# Mandelstam variables and the physical region: a false threshold for $e^+e^-\to\mu^+\mu^-$

## Conventions and setting

We set $c=1$ and use the metric $(+,-,-,-)$. In a reaction $1+2\to3+4$ the four-momenta have positive energies, satisfy $p_i^2=m_i^2$ with $m_i>0$, and obey $p_1+p_2=p_3+p_4$. The Mandelstam variables are

$$s=(p_1+p_2)^2,\qquad t=(p_1-p_3)^2,\qquad u=(p_1-p_4)^2 .$$

Their sum is $3m_1^2+m_2^2+m_3^2+m_4^2+2p_1\cdot(p_2-p_3-p_4)$, and the last bracket equals $-p_1$. Hence

$$s+t+u=\sum_{i=1}^4 m_i^2\equiv\Sigma . \tag{1}$$

In the centre-of-mass frame, $p$ and $q$ denote the magnitudes of the initial and final three-momenta, and $\theta$ is the angle between $\mathbf p_1$ and $\mathbf p_3$. The symbol $t_{\min}$ means the value of $t$ at $\theta=0$; in the two reactions treated below it is the value of least magnitude.

We seek the threshold positron energy for $e^+(1)\,e^-(2)\to\mu^+(3)\,\mu^-(4)$ in a beryllium target whose electrons are modelled as free and at rest. The electron mass is $m=$ 0.511 MeV, and for the muon we assume the round value $M=$ 106 MeV. All numerical results belong to this model. Here $\Sigma=2(m^2+M^2)$, and we write $\Delta=M^2-m^2$. A positron of total laboratory energy $E$ gives

$$s=2m^2+2mE . \tag{2}$$

## A wrong attempt

**The argument of this section is wrong, and so is its result.**

In elastic scattering a particle that continues straight ahead keeps its four-momentum and has $t=0$. Carry this over to a $\mu^+$ emitted along the positron direction:

$$t_{\min}=0 . \tag{W1}$$

When the $\mu^+$ goes backward the $\mu^-$ goes forward, and since their masses are equal the same statement gives $u=0$ at $\theta=\pi$. By (1), $t=\Sigma-s$ there, so the range is

$$\Sigma-s\le t\le0 . \tag{W2}$$

The reaction opens when this interval first contains a point, which with (2) means

$$s_{\rm w}=2(m^2+M^2),\qquad E_{\rm w}=\frac{M^2}{m}. \tag{W3}$$

The wrong answer is $E_{\rm w}=$ 22.0 GeV.

## The symptom

At the supposed threshold the total centre-of-mass energy is $\sqrt{s_{\rm w}}=$ 150 MeV, less than the 212 MeV needed for two muons at rest. Each muon would have the squared momentum $s_{\rm w}/4-M^2=-\Delta/2$, which is negative.

The contradiction persists when there is enough energy. For $s>4M^2$ each of the four particles has centre-of-mass energy $\sqrt s/2$, so $p^2=s/4-m^2$, $q^2=s/4-M^2$ and

$$t=\frac{\Sigma-s}{2}+2pq\cos\theta . \tag{3}$$

Reaching $t=0$ would require $\cos\theta=R$, where

$$R=\frac{s-\Sigma}{4pq},\qquad R^2=1+\frac{4\Delta^2}{(s-4m^2)(s-4M^2)}>1 . \tag{4}$$

No real angle gives $t=0$ at any finite energy.

## The faulty line

The fault is (W1), from which (W2) and (W3) inherit it. In terms of the centre-of-mass energies $E_i$, the forward value is

$$t_{\min}=(E_1-E_3)^2-(p-q)^2 .$$

In elastic scattering both brackets vanish. In pair production $E_1=E_3$, but the heavier muon has $q<p$, so $t_{\min}=-(p-q)^2<0$. The inequalities $t\le0$ and $u\le0$ are therefore true. The mistake is to suppose that their limits are attained.

## The mended derivation

### Arbitrary masses

With $\lambda(x,y,z)=x^2+y^2+z^2-2xy-2yz-2zx$, the mass-shell conditions in the centre-of-mass frame give

$$E_1=\frac{s+m_1^2-m_2^2}{2\sqrt s},\qquad E_3=\frac{s+m_3^2-m_4^2}{2\sqrt s},$$

$$p^2=\frac{\lambda(s,m_1^2,m_2^2)}{4s},\qquad q^2=\frac{\lambda(s,m_3^2,m_4^2)}{4s}.$$

The $s$ channel requires $\sqrt s$ to be at least as large as both $m_1+m_2$ and $m_3+m_4$. Since $t$ is linear in $\cos\theta$, it then lies between

$$t_\pm=m_1^2+m_3^2-2E_1E_3\pm2pq ,\qquad t_+=t_{\min}. \tag{5}$$

To express this range covariantly, define $\Phi=4\det(p_i\cdot p_j)$ with $i,j=1,2,3$, four times the Gram determinant. In components (energy, $x$, $z$) the three momenta are the rows of

$$A=\begin{pmatrix}E_1&0&p\\E_2&0&-p\\E_3&q\sin\theta&q\cos\theta\end{pmatrix}.$$

The Gram matrix is $A\,\mathrm{diag}(1,-1,-1)\,A^{\mathsf T}$, and $\det A=\sqrt s\,pq\sin\theta$. Therefore

$$\Phi=4sp^2q^2\sin^2\theta=s\,(t_+-t)(t-t_-). \tag{6}$$

Above both thresholds, a real scattering angle is thus equivalent to $\Phi\ge0$. The boundary $\Phi=0$ corresponds to collinear momenta.

Now insert $2p_1\cdot p_2=s-m_1^2-m_2^2$, $2p_1\cdot p_3=m_1^2+m_3^2-t$ and $2p_2\cdot p_3=m_2^2+m_3^2-u$ in the determinant. Expanding and using (1) gives the Kibble cubic

$$\Phi=stu-(a_s s+a_t t+a_u u), \tag{7}$$

with

$$\begin{aligned}
\Sigma a_s&=(m_1^2m_2^2-m_3^2m_4^2)(m_1^2+m_2^2-m_3^2-m_4^2),\\
\Sigma a_t&=(m_1^2m_3^2-m_2^2m_4^2)(m_1^2+m_3^2-m_2^2-m_4^2),\\
\Sigma a_u&=(m_1^2m_4^2-m_2^2m_3^2)(m_1^2+m_4^2-m_2^2-m_3^2).
\end{aligned}$$

Comparing (6) and (7) at $t=0$ yields

$$t_+t_-=(m_1^2-m_3^2)(m_2^2-m_4^2)+\frac{\Sigma a_u}{s}. \tag{8}$$

For $t=0$ to be a boundary at every $s$, both terms must vanish. The first requires $m_1=m_3$ or $m_2=m_4$. Then $\Sigma a_u$ reduces to $m_1^2(m_2^2-m_4^2)^2$ or $m_2^2(m_1^2-m_3^2)^2$ respectively, which forces the other equality. So (W1) holds at all energies if and only if $m_1=m_3$ and $m_2=m_4$.

### Elastic scattering, $m,M\to m,M$

For $m_1=m_3=m$ and $m_2=m_4=M$ we have $a_t=\Delta^2$ and $a_s=a_u=0$, so

$$\Phi=t\,(su-\Delta^2)=-t\left[\lambda(s,m^2,M^2)+st\right].$$

The boundary factorises into the line $t=0$ and the hyperbola $su=(M^2-m^2)^2$. For $s\ge(m+M)^2$ the physical region is

$$-\frac{\lambda(s,m^2,M^2)}{s}\le t\le0 . \tag{9}$$

### Pair production, $m,m\to M,M$

Now $a_s=\Delta^2$ and $a_t=a_u=0$, so

$$\Phi=s\,(tu-\Delta^2).$$

This is the elastic cubic with $s$ and $t$ exchanged. The line $t=0$ has become $s=0$, which lies outside the channel, and the boundary is the hyperbola $tu=\Delta^2$. With $u=\Sigma-s-t$ its roots are

$$t_\pm=\frac12\left[\Sigma-s\pm\sqrt{(s-4m^2)(s-4M^2)}\right],\qquad t_+t_-=\Delta^2 . \tag{10}$$

A moving positron has $s>4m^2$, so real roots require $s\ge4M^2$. At threshold the interval shrinks to the point $t=u=-\Delta$, and (2) gives

$$\boxed{E_{\rm th}=\frac{2M^2}{m}-m} \tag{11}$$

For the model target, $E_{\rm th}=$ 44.0 GeV.

## The size of the error

From (W3) and (11),

$$\frac{E_{\rm th}}{E_{\rm w}}=2-\frac{m^2}{M^2},\qquad E_{\rm th}-E_{\rm w}=\frac{\Delta}{m}.$$

The wrong threshold is about half the true one, too low by 22.0 GeV. Throughout this gap the attempt predicts muon pairs that energy and momentum conservation forbid.

The momentum transfer $-t$ fixes the least positron energy at which it can be reached, plotted here for $m=$ 0.511 MeV and $M=$ 106 MeV. The physical region lies above the true boundary $tu=\Delta^2$, which has its minimum $E_{\rm th}=$ 44.0 GeV at $-t=\Delta$ and rises without limit as $t\to0$. The false boundary $u=0$ approaches it at large $-t$ but falls to $E_{\rm w}=$ 22.0 GeV as $t\to0$, so (W2) wrongly admits the whole area between the two curves.

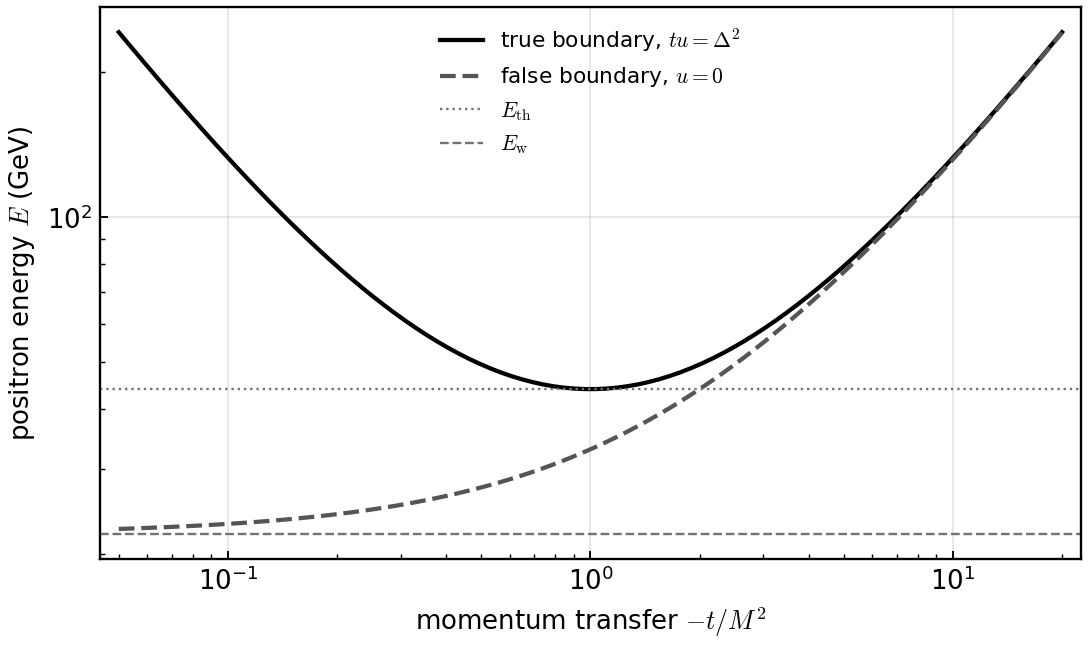

Above threshold, the false interval (W2) and the true interval (10) have the same midpoint. Their widths are $s-\Sigma$ and $4pq$, so the false one is too wide by the factor $R$ of (4). The table gives the limits for three beam energies; the false upper limit is zero in each row.

| $E$ (GeV) | true $t_+/M^2$ | true $t_-/M^2$ | false lower limit $(\Sigma-s)/M^2$ | $R$ |
|---|---|---|---|---|
| 45 | −0.738 | −1.355 | −2.093 | 3.390 |
| 60 | −0.319 | −3.139 | −3.457 | 1.226 |
| 200 | −0.0620 | −16.13 | −16.19 | 1.008 |

By (4), $R$ diverges at threshold and tends to 1 as $s\to\infty$. In the latter limit (10) gives $t_{\min}\simeq-\Delta^2/s$, which approaches zero from below.

The error also enters the muon spectrum. Because the target electron is at rest, $t=(p_2-p_4)^2=m^2+M^2-2mE_4^{\rm lab}$, so the laboratory energy of the $\mu^-$ is

$$E_4^{\rm lab}=\frac{m^2+M^2-t}{2m}.$$

At $E=$ 45 GeV the false interval allows energies from 11.0 to 34.0 GeV, whereas the physical region confines them to between 19.1 and 25.9 GeV.